Two magnets separated by a thin metal film influence each other through electrons that bounce between them. As the film thickens, this influence swings back and forth between favouring parallel and opposed magnets. How strong the swing is depends on how many electrons return in step.

In an idealized crystal where electrons hop only straight across the film, all of them do. Allow a little sideways hopping, here 0.02 eV, and their rhythms drift apart. The figure shows what is left of the main swing, as a fraction of the perfectly in-step case. It is calculated for independent electrons at absolute zero.

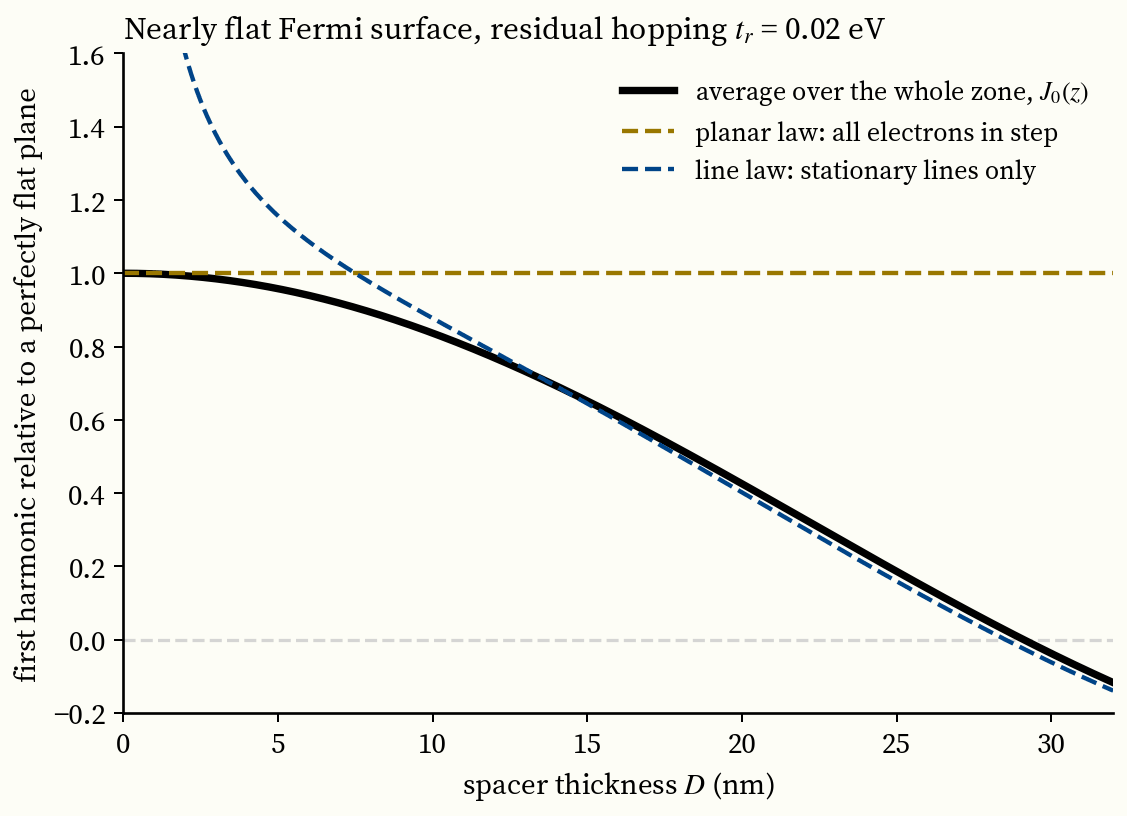

There are three ways to get that fraction.

**Count everyone (black).** Averaging over all electrons, with the small sideways hopping treated to first order, works across the whole range. It is the yardstick for the other two, but the formula alone doesn't tell you which electrons matter.

**Assume everyone is in step (olive).** This needs no calculation at all, and in thin films it is hard to beat: the drift builds up with distance, and a short trip leaves little time for it.

**Follow only the extremes (blue).** Two groups of electrons matter here, the one furthest ahead in rhythm and the one furthest behind. Around each, neighbours keep nearly the same beat and reinforce one another; elsewhere they largely cancel. This shortcut is built for thick films, and there it explains something olive cannot. Near 29 nm the black curve passes through zero: the two groups cancel, and the main swing vanishes. Beyond that point it returns with its sign reversed. Blue predicts the same event less than 1 nm too early.

Where should you switch from one shortcut to the other? Blue itself gives the answer. No average can be more in step than everyone in step, so any blue value above 1 is impossible. While blue is up there, olive lies between it and the true average, and so is closer. Once blue dips below olive, it becomes the better guide. The crossing of the two dashed curves is therefore the changeover, and you can read its thickness straight off the lower axis.

Now look down from that crossing to the black curve. The gap, a little under 0.1, is the largest error you make anywhere in the drawn range if you always use the better shortcut. Two crude pictures, swapped at the right moment, cover the whole range to within a tenth of the full in-step strength.

The changeover also travels. The drift depends on sideways hopping multiplied by thickness, so halving the hopping doubles the thickness you just read. The flatter the crystal's electron landscape, the longer the simplest answer remains the best shortcut.